Degeneracy, coupling and the crossover of the ideal Fermi gas

Problem and conventions

Electrons of mass m and spin 1/2 fill a volume V at density n on a uniform neutralising background. They are taken to be non-interacting, nonrelativistic and in thermal equilibrium, with V → ∞ at fixed n. The temperature T is in energy units and β = 1/T. The chemical potential μ is measured from the lowest one-electron level, η = μ/T and z = e^η. P is the pressure, E the total kinetic energy, q the elementary charge and a_B the Bohr radius; units are SI. For non-integer j, j! means Euler's gamma function at j + 1. Define

E_F = ħ²k_F²/(2m), k_F = (3π²n)^(1/3), θ = T/E_F,
a = [3/(4πn)]^(1/3), r_s = a/a_B, Γ = q²/(4πε₀aT),
λ = [2πħ²/(mT)]^(1/2),
I_j(η) = ∫₀^∞ x^j dx/(e^(x−η) + 1).

Here θ is the degeneracy parameter, Γ the coupling parameter, a the Wigner–Seitz radius and λ the thermal wavelength. The results to be shown are

(1) Γ = 2[4/(9π)]^(2/3) r_s/θ = 0.543 r_s/θ,
(2) nλ³ = [8/(3√π)] θ^(−3/2),
(3) I_(1/2)(η) = (2/3) θ^(−3/2),
(4) μ/E_F = 1 − π²θ²/12 − π⁴θ⁴/80 + O(θ⁶) as θ → 0,
(5) P = nT[1 + nλ³/2^(7/2) + O((nλ³)²)] as θ → ∞,
(6) PV = 2E/3 at every θ.

Equations (1) and (2) follow from the definitions. Since k_F a = (9π/4)^(1/3) and q²/(4πε₀) = ħ²/(m a_B),

Γθ = [ħ²/(m a_B a)] · 2m/(ħ²k_F²) = 2r_s/(k_F a)²,

which is (1). Likewise (k_F λ)² = 4π/θ, so 3π²nλ³ = (4π/θ)^(3/2), which is (2). Equations (3) to (6) are now derived twice.

Route A: occupation of plane-wave levels

A1. States and occupations. In a periodic cube the levels are ε = ħ²k²/(2m), with two spin states for each volume (2π)³/V of k space. The number of states per unit energy and volume is

D(ε) = (2m/ħ²)^(3/2) ε^(1/2)/(2π²) = (3n/2) ε^(1/2)/E_F^(3/2).

By the Pauli principle each state holds zero or one electron. The grand partition function is therefore the product Ξ = Π(1 + z e^(−βε)) over states, and the mean occupation is f = 1/(e^(βε−η) + 1).

A2. Chemical potential. Put x = βε in n = ∫D f dε. This gives 1 = (3/2)θ^(3/2) I_(1/2)(η), which is (3). As η runs over the real axis, I_(1/2) rises monotonically from 0 to ∞, so each θ has one root η.

A3. Pressure. Each allowed k is proportional to V^(−1/3), so ∂ε/∂V = −(2/3)ε/V. At fixed T and μ,

P = T ∂(ln Ξ)/∂V = −Σ f ∂ε/∂V = (2/3)E/V,

which is (6). With E/V = ∫εD f dε and (3),

(7) P/(nT) = θ^(3/2) I_(3/2)(η) = (2/3) I_(3/2)(η)/I_(1/2)(η).

A4. Low temperature. For η > 0 split the integral at x = η, and below that point write the occupation as 1 − 1/(e^(η−x) + 1). With y = |x − η|,

I_(1/2) = (2/3)η^(3/2) + ∫₀^∞ (η + y)^(1/2) dy/(e^y + 1) − ∫₀^η (η − y)^(1/2) dy/(e^y + 1).

The factor 1/(e^y + 1) makes the range y > η/2 exponentially small in η. In the remaining range expand

(η + y)^(1/2) − (η − y)^(1/2) = y η^(−1/2) + y³η^(−5/2)/8 + …

and extend each integral to infinity. The moments are ∫₀^∞ y dy/(e^y + 1) = π²/12 and ∫₀^∞ y³ dy/(e^y + 1) = 7π⁴/120, so

I_(1/2) = (2/3)η^(3/2) + (π²/12)η^(−1/2) + (7π⁴/960)η^(−5/2) + O(η^(−9/2)).

With u = μ/E_F = ηθ, equation (3) becomes

1 = u^(3/2) + (π²θ²/8)u^(−1/2) + (7π⁴θ⁴/640)u^(−5/2) + O(θ⁶).

Insert u = 1 + c₁θ² + c₂θ⁴ and compare powers:

order θ²: 3c₁/2 + π²/8 = 0,
order θ⁴: 3c₂/2 + 3c₁²/8 − π²c₁/16 + 7π⁴/640 = 0.

The first gives c₁ = −π²/12. The second then reads 3c₂/2 + 3π⁴/160 = 0, so c₂ = −π⁴/80. This is (4).

A5. High temperature. By (3), θ → ∞ means z → 0. For z < 1 the occupation is the geometric series z e^(−x) − z²e^(−2x) + …, and termwise integration gives

I_j = j! [z − z²/2^(j+1) + O(z³)].

With (1/2)! = √π/2, equations (2) and (3) give z = nλ³/2 + O((nλ³)²). With (3/2)! = 3√π/4, equation (7) gives

P/(nT) = 1 + z(2^(−3/2) − 2^(−5/2)) + O(z²) = 1 + z/2^(5/2) + O(z²).

Substituting z yields (5).

Route B: exchange cycles and a contour integral

B1. One particle. The position-space kernel ρ of e^(−βh), with h the one-electron Hamiltonian, obeys ∂ρ/∂β = (ħ²/2m)∇²ρ and tends to a delta function as β → 0. The solution is ρ(r, r′) = λ⁻³ exp(−π|r − r′|²/λ²). Its trace over position and spin is Z₁(β) = 2λ⁻³V. Since λ² is proportional to β, Z₁(lβ) = 2λ⁻³V/l^(3/2).

B2. Antisymmetry. The partition function Z_N of N electrons is 1/N! times the sum over all permutations of the signed trace of the permuted product of N kernels. In a cycle of length l the kernels join into Z₁(lβ), with the sign (−1)^(l−1). The number of permutations having m_l cycles of each length l is N!/Π(l^(m_l) m_l!). Hence

Z_N = Σ Π_l [(−1)^(l−1) Z₁(lβ)/l]^(m_l)/m_l!,

where the sum is restricted by Σ l m_l = N. In Ξ = Σ z^N Z_N the restriction disappears, and each m_l sums to an exponential. For z < 1,

ln Ξ = 2λ⁻³V G_(5/2)(η), with G_ν(η) = Σ (−1)^(l−1) e^(lη)/l^ν, l = 1, 2, …

From PV = T ln Ξ and nV = ∂(ln Ξ)/∂η,

(8) P = 2λ⁻³T G_(5/2)(η), nλ³ = 2G_(3/2)(η).

B3. High temperature. Keep the cycles of length one and two:

P/T = b₁z + b₂z² + …, n = b₁z + 2b₂z² + …,

where b₁ = 2/λ³ and b₂ = −1/(2^(3/2)λ³). Eliminating z gives

P/T = n − b₂n²/b₁² + … = n + n²λ³/2^(7/2) + …,

which is (5). The correction is positive because the exchange of two electrons carries a minus sign.

B4. Continuation to all η. The function π/sin(πs) has residue (−1)^l at s = l. Therefore

(9) G_ν(η) = (1/2πi) ∫ [π/sin(πs)] e^(ηs) s^(−ν) ds,

taken upward along Re s = 1/2, with the cut of s^(−ν) on the negative real axis. For η < 0, closing the contour clockwise to the right recovers the series. On the line s = 1/2 + it the sine equals cosh(πt), so (9) converges and is analytic for |Im η| < π. Taking the pressure to be analytic in η along the real axis, (8) and (9) hold at every θ.

B5. Energy. At fixed η and V, ln Ξ is proportional to λ⁻³ and hence to β^(−3/2). Thus

E = −∂(ln Ξ)/∂β = (3/2)T ln Ξ = (3/2)PV,

which is (6).

B6. Chemical potential. In (9) insert s^(−3/2) = (2/√π) ∫₀^∞ x^(1/2) e^(−sx) dx. The double integral converges absolutely, so the order may be exchanged. With y = η − x the s integral is

e^(y/2) ∫₀^∞ cos(yt) dt/cosh(πt) = e^(y/2)/[2cosh(y/2)] = 1/(e^(x−η) + 1).

Hence G_(3/2) = (2/√π) I_(1/2), and (8) gives nλ³ = (4/√π) I_(1/2). With (2) this is (3).

B7. Low temperature. For η > 0 bend the contour into a loop that arrives along arg s = −3π/4, passes to the right of the origin and leaves along arg s = 3π/4. No pole is crossed. By Watson's lemma for loop integrals, the expansion for large η follows from

π/sin(πs) = s⁻¹[1 + π²s²/6 + 7π⁴s⁴/360 + …]

and Hankel's formula (1/2πi) ∫ e^(ηs) s^(−p−1) ds = η^p/p!. Using (3/2)! = 3√π/4, (−1/2)! = √π and (−5/2)! = 4√π/3,

G_(3/2) = [4/(3√π)] η^(3/2) [1 + π²/(8η²) + 7π⁴/(640η⁴) + O(η⁻⁶)].

Insert this in (8), use (2) and raise both sides to the power 2/3:

1/θ = η + π²/(12η) + π⁴/(180η³) + O(η⁻⁵).

One iteration gives 1/η = θ + π²θ³/12 + O(θ⁵), and a second gives

η = 1/θ − π²θ/12 − π⁴θ³(1/144 + 1/180) + O(θ⁵).

The bracket equals 1/80, so multiplication by θ yields (4).

Numerical example

As a model of the conduction electrons in an aluminium line heated at constant volume, take the ideal gas with an assumed r_s = 2.07 at T = 10 eV. All values below belong to this model. The definitions give

n = 1.82 × 10²³ cm⁻³, E_F = 11.7 eV, θ = 0.855, Γ = 1.31, nλ³ = 1.90.

Route A: the root of (3) is η = 0.282, so μ = 2.82 eV. Equation (7) gives P = 339 GPa, and (6) gives an energy of 17.5 eV per electron.

Route B: integrating (9) along Re s = 1/2 at this η gives 2G_(3/2) = 1.90 and P = 339 GPa, in agreement.

The crossover at this density is shown below. The values in brackets come from the truncated series (4) and (5).

θ = 0.2: μ/E_F = 0.965 (0.965), P/(nT) = 2.31 (2.49)
θ = 0.855: μ/E_F = 0.241 (−0.252), P/(nT) = 1.165 (1.168)
θ = 3: μ/E_F = −5.64 (−105), P/(nT) = 1.026 (1.026)

At 10 eV the series (4) gives the wrong sign of μ, whereas (5) exceeds the pressure (7) by 0.25 percent. The chemical potential changes sign where η = 0. There the series for G_(3/2) gives I_(1/2)(0) = (√π/2)(1 − 2^(−1/2))ζ(3/2), with ζ the Riemann zeta function, and (3) places the sign change at θ = 0.989.

The plot below shows μ/E_F against θ from the root of (3), a curve that is the same at every density, together with the truncated series (4) and the classical limit z = nλ³/2 of step A5. The series follows the full result closely at θ = 0.2 but then falls away and crosses zero too early, while the classical limit lies below the full result throughout. The example, marked at θ = 0.855, lies in the crossover, where neither approximation gives even the sign of μ.

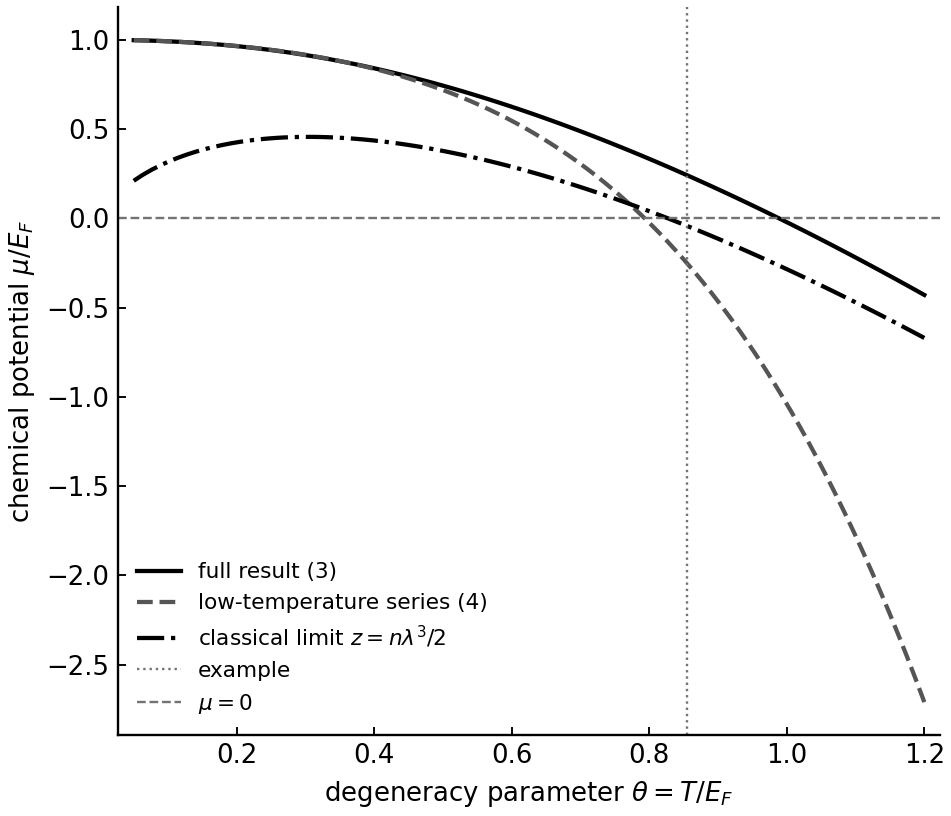

What each route assumes

Both routes assume equilibrium in the grand canonical ensemble, two spin states, the dispersion ε = ħ²k²/(2m), the limit of large volume and no interaction. Equation (1) relates parameters, and Γ enters none of (3) to (6). In the example Γ > 1, so the Coulomb energy of two electrons at distance a exceeds T; omitting it is a premise of the model.

Route A uses the one-electron spectrum and imposes the Pauli principle as an occupation of zero or one. It replaces the sum over levels by an integral and obtains (6) from the scaling of the levels with volume. Its integrals hold for every real η without continuation. The result (4) is an asymptotic expansion for θ → 0, and the series leading to (5) requires z < 1.

Route B uses the free kernel and imposes the Pauli principle as antisymmetry under permutations, with no level counting or occupation numbers. It takes the large-volume limit cycle by cycle and obtains (6) from the scaling of λ with temperature. Its cycle series converges for z ≤ 1, so reaching the degenerate side requires the further premise that the pressure is analytic in η on the real axis. Step B6 confirms that premise: the continued density coincides with the one that Route A obtains directly for every real η.